\section*{Beam tilt and ion flux from a rotating Pt electrode}

\subsection*{1. Data and task}

An isolated Pt electrode stands on a flat wafer. A parallel, steady beam of Ar$^+$ ions mills it while the wafer turns uniformly about its normal. Two collectors, insulated from each other, record the ion current density per unit of their own area:
\begin{itemize}
\item the \emph{floor} collector lies in the wafer plane, outside the electrode's shadow at every azimuth;
\item the \emph{sidewall} collector is one plane, vertical Pt face of the electrode.
\end{itemize}
Readings are averaged over a whole number of turns. The values below are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value & Standard uncertainty \\
\hline
Floor mean $j_f$ (mA/cm$^2$) & 0.436 & 0.004 \\
Sidewall mean $j_s$ (mA/cm$^2$) & 0.0793 & 0.0012 \\
Gain common to both readings & 1 & 2\,\% \\
Sidewall taper $\beta$ (degrees) & 0 & 0.5 \\
\hline
\end{tabular}
\end{center}

The taper $\beta$ is the angle by which the outward face normal points above the horizontal. A positive $\beta$ means a foot wider than the top. The four errors are independent with zero mean.

\textbf{Find} the beam tilt $a$ from the wafer normal and the current density $J$ through a plane perpendicular to the beam, with their uncertainties.

\textbf{Premises.} Ions travel in straight lines. Nothing shadows either collector, apart from the face turning its back to the beam. Each reading counts first arrivals of ions only; secondary-electron and reflected-ion contributions have been removed. The tilt satisfies $0<a<90^\circ$.

\subsection*{2. Forward model}

Let $\varphi$ be the azimuth between the face normal and the horizontal projection of the direction towards the source. Unit vectors towards the source and along the face normal are
\begin{equation}
\mathbf u=(\sin a\cos\varphi,\ \sin a\sin\varphi,\ \cos a),\qquad
\mathbf n=(1,0,0).
\end{equation}
A face receives $J\,\mathbf n\cdot\mathbf u$ when this is positive, and zero otherwise.

\emph{Floor.} Its normal is $(0,0,1)$, so the flux does not depend on $\varphi$:
\begin{equation}
j_f=J\cos a .
\end{equation}

\emph{Sidewall.} It is lit for $|\varphi|<\pi/2$. Uniform rotation gives every azimuth equal weight:
\begin{equation}
j_s=\frac{J}{2\pi}\int_{-\pi/2}^{\pi/2}\sin a\cos\varphi\,d\varphi
=\frac{J\sin a}{\pi}.
\end{equation}

The flux ratio is therefore
\begin{equation}
\boxed{\,r\equiv\frac{j_s}{j_f}=\frac{\tan a}{\pi}\,}
\end{equation}

\subsection*{3. Inversion}

On $0<a<90^\circ$ the tangent increases monotonically, so $r$ fixes one tilt. Squaring and adding $j_f=J\cos a$ and $\pi j_s=J\sin a$ removes $a$:
\begin{equation}
a=\arctan\frac{\pi j_s}{j_f},\qquad
J=\sqrt{j_f^2+\pi^2 j_s^2}.
\end{equation}

With the data:
\begin{itemize}
\item $r=0.182$;
\item $a=29.74^\circ$;
\item $J=0.502$ mA/cm$^2$.
\end{itemize}
Each ion carries one elementary charge $e$, so the particle flux is $J/e=31.3$ nm$^{-2}$\,s$^{-1}$.

\subsection*{4. Errors in the readings}

Let $\epsilon_f$ and $\epsilon_s$ be the independent fractional errors of the two readings, and $\epsilon_g$ the common gain error. To first order, $j_f$ is off by the fraction $\epsilon_f+\epsilon_g$ and $j_s$ by $\epsilon_s+\epsilon_g$.

\emph{Tilt.} From $\tan a=\pi r$,
\begin{equation}
\frac{\delta a}{\cos^2 a}=\tan a\,\frac{\delta r}{r}
\quad\Rightarrow\quad
\delta a=\sin a\cos a\,(\epsilon_s-\epsilon_f).
\end{equation}
The common gain cancels.

\emph{Beam.} From $J\,\delta J=j_f\,\delta j_f+\pi^2 j_s\,\delta j_s$, with $j_f/J=\cos a$ and $\pi j_s/J=\sin a$,
\begin{equation}
\frac{\delta J}{J}=\epsilon_g+\cos^2 a\,\epsilon_f+\sin^2 a\,\epsilon_s .
\end{equation}
The common gain enters in full.

\subsection*{5. Error from sidewall taper}

For a tapered face, $\mathbf n=(\cos\beta,0,\sin\beta)$ and
\begin{equation}
\mathbf n\cdot\mathbf u=\cos\beta\sin a\cos\varphi+\sin\beta\cos a .
\end{equation}
For $|\beta|<a$ the face is lit while $|\varphi|<\varphi_0$, where $\cos\varphi_0=-\tan\beta/\tan a$. The mean over a turn, divided by $J\cos a$, is
\begin{equation}
r=\frac{1}{\pi}\left(\cos\beta\,\tan a\,\sin\varphi_0+\varphi_0\sin\beta\right).
\end{equation}
To first order in $\beta$, $\sin\varphi_0=1$ and $\varphi_0\sin\beta=\pi\beta/2$, hence
\begin{equation}
r=\frac{\tan a}{\pi}+\frac{\beta}{2}.
\end{equation}
Treating the face as vertical therefore overstates $\tan a$ by $\pi\beta/2$. The inferred values, minus the true ones, are in error by
\begin{equation}
\delta a=\frac{\pi}{2}\,\beta\cos^2 a,\qquad
\frac{\delta J}{J}=\frac{\pi}{2}\,\beta\sin a\cos a .
\end{equation}
The second follows from $J=j_f/\cos a$ at fixed $j_f$, which gives $\delta J/J=\tan a\,\delta a$.

\emph{Check.} Put $\beta=+0.5^\circ$ and solve the full expression for $a$ at the measured $r$. The tilt falls by 0.598$^\circ$; the linear formula gives 0.592$^\circ$.

\subsection*{6. Combined uncertainties}

Let $u_f$, $u_s$, $u_g$ be the standard deviations of $\epsilon_f$, $\epsilon_s$, $\epsilon_g$, and $\sigma_\beta$ that of $\beta$ in radians. Independent errors add in variance:
\begin{align}
\sigma_a^2&=\sin^2 a\cos^2 a\,(u_f^2+u_s^2)+\frac{\pi^2}{4}\cos^4 a\,\sigma_\beta^2,\\
\frac{\sigma_J^2}{J^2}&=u_g^2+\cos^4 a\,u_f^2+\sin^4 a\,u_s^2
+\frac{\pi^2}{4}\sin^2 a\cos^2 a\,\sigma_\beta^2 .
\end{align}

The data give $u_f=0.92\,\%$ and $u_s=1.5\,\%$. Contributions, as standard deviations:

\begin{center}
\begin{tabular}{lcc}
\hline
Source & In $a$ (degrees) & In $J$ (\%) \\
\hline
Floor reading & 0.23 & 0.69 \\
Sidewall reading & 0.37 & 0.37 \\
Taper & 0.59 & 0.59 \\
Common gain & 0 & 2.00 \\
\hline
Combined & 0.74 & 2.23 \\
\hline
\end{tabular}
\end{center}

\emph{Covariance.} The two results share errors, so a quantity computed from both needs
\begin{equation}
\frac{\mathrm{cov}(a,J)}{J}=\sin a\cos a\left(\sin^2 a\,u_s^2-\cos^2 a\,u_f^2\right)
+\frac{\pi^2}{4}\sin a\cos^3 a\,\sigma_\beta^2 .
\end{equation}
Test it on $j_f=J\cos a$, for which $\delta j_f/j_f=\delta J/J-\tan a\,\delta a$. Taking the variance with the three expressions above, the terms in $u_s$ and $\sigma_\beta$ cancel and $u_f^2+u_g^2$ remains, the variance of the floor reading itself.

\subsection*{7. Which error limits the tilt?}

The taper term exceeds the combined reading term when
\begin{equation}
\tan a<\frac{\pi\,\sigma_\beta}{2\sqrt{u_f^2+u_s^2}} .
\end{equation}
With the present fractional errors this means $a<37.8^\circ$. The inferred tilt lies below that bound, so taper is the larger term. Even noiseless readings would leave $\sigma_a=0.59^\circ$; a lower value requires a better-known sidewall angle. For $J$, the common gain outweighs the other three sources combined.

The taper contribution to $\sigma_a$ falls steadily with increasing tilt and crosses the rising contribution of the two readings at 37.8$^\circ$, to the right of the inferred tilt. Both contributions and their combination are plotted against $a$, with $u_f=0.92\,\%$, $u_s=1.5\,\%$ and a taper uncertainty of 0.5$^\circ$ held fixed.

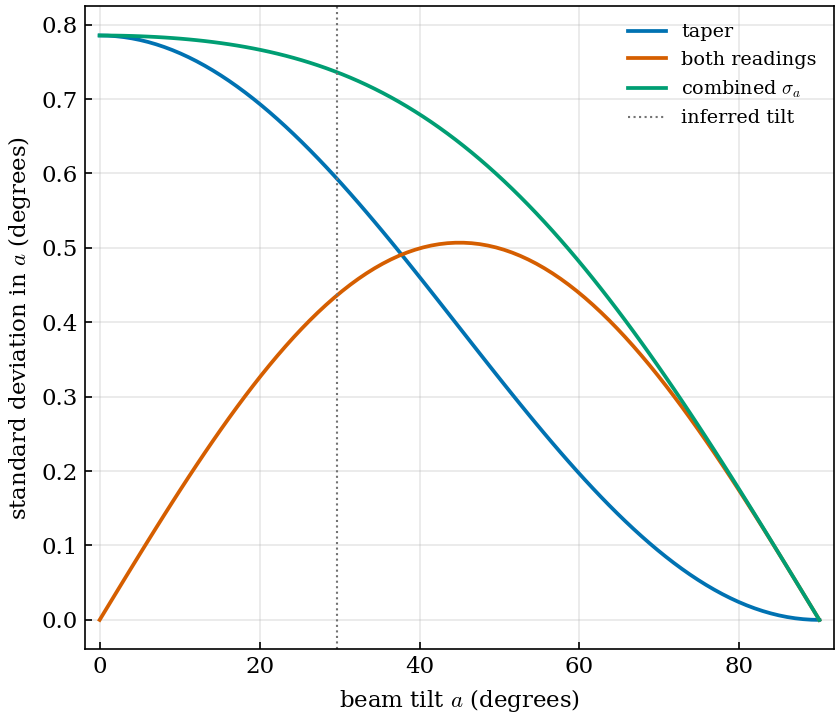

\subsection*{8. Answer}

\begin{equation}
a=(29.7\pm 0.7)^\circ,\qquad
J=(0.502\pm 0.011)\ \mathrm{mA/cm^2}.
\end{equation}

The tilt setpoint in this exercise, withheld from the inference, is 30$^\circ$. The inferred tilt differs from it by 0.26$^\circ$, less than one standard uncertainty. At the setpoint, $\tan a/\pi=0.184$; the measured ratio is 0.182 with standard uncertainty 0.0032 from the readings.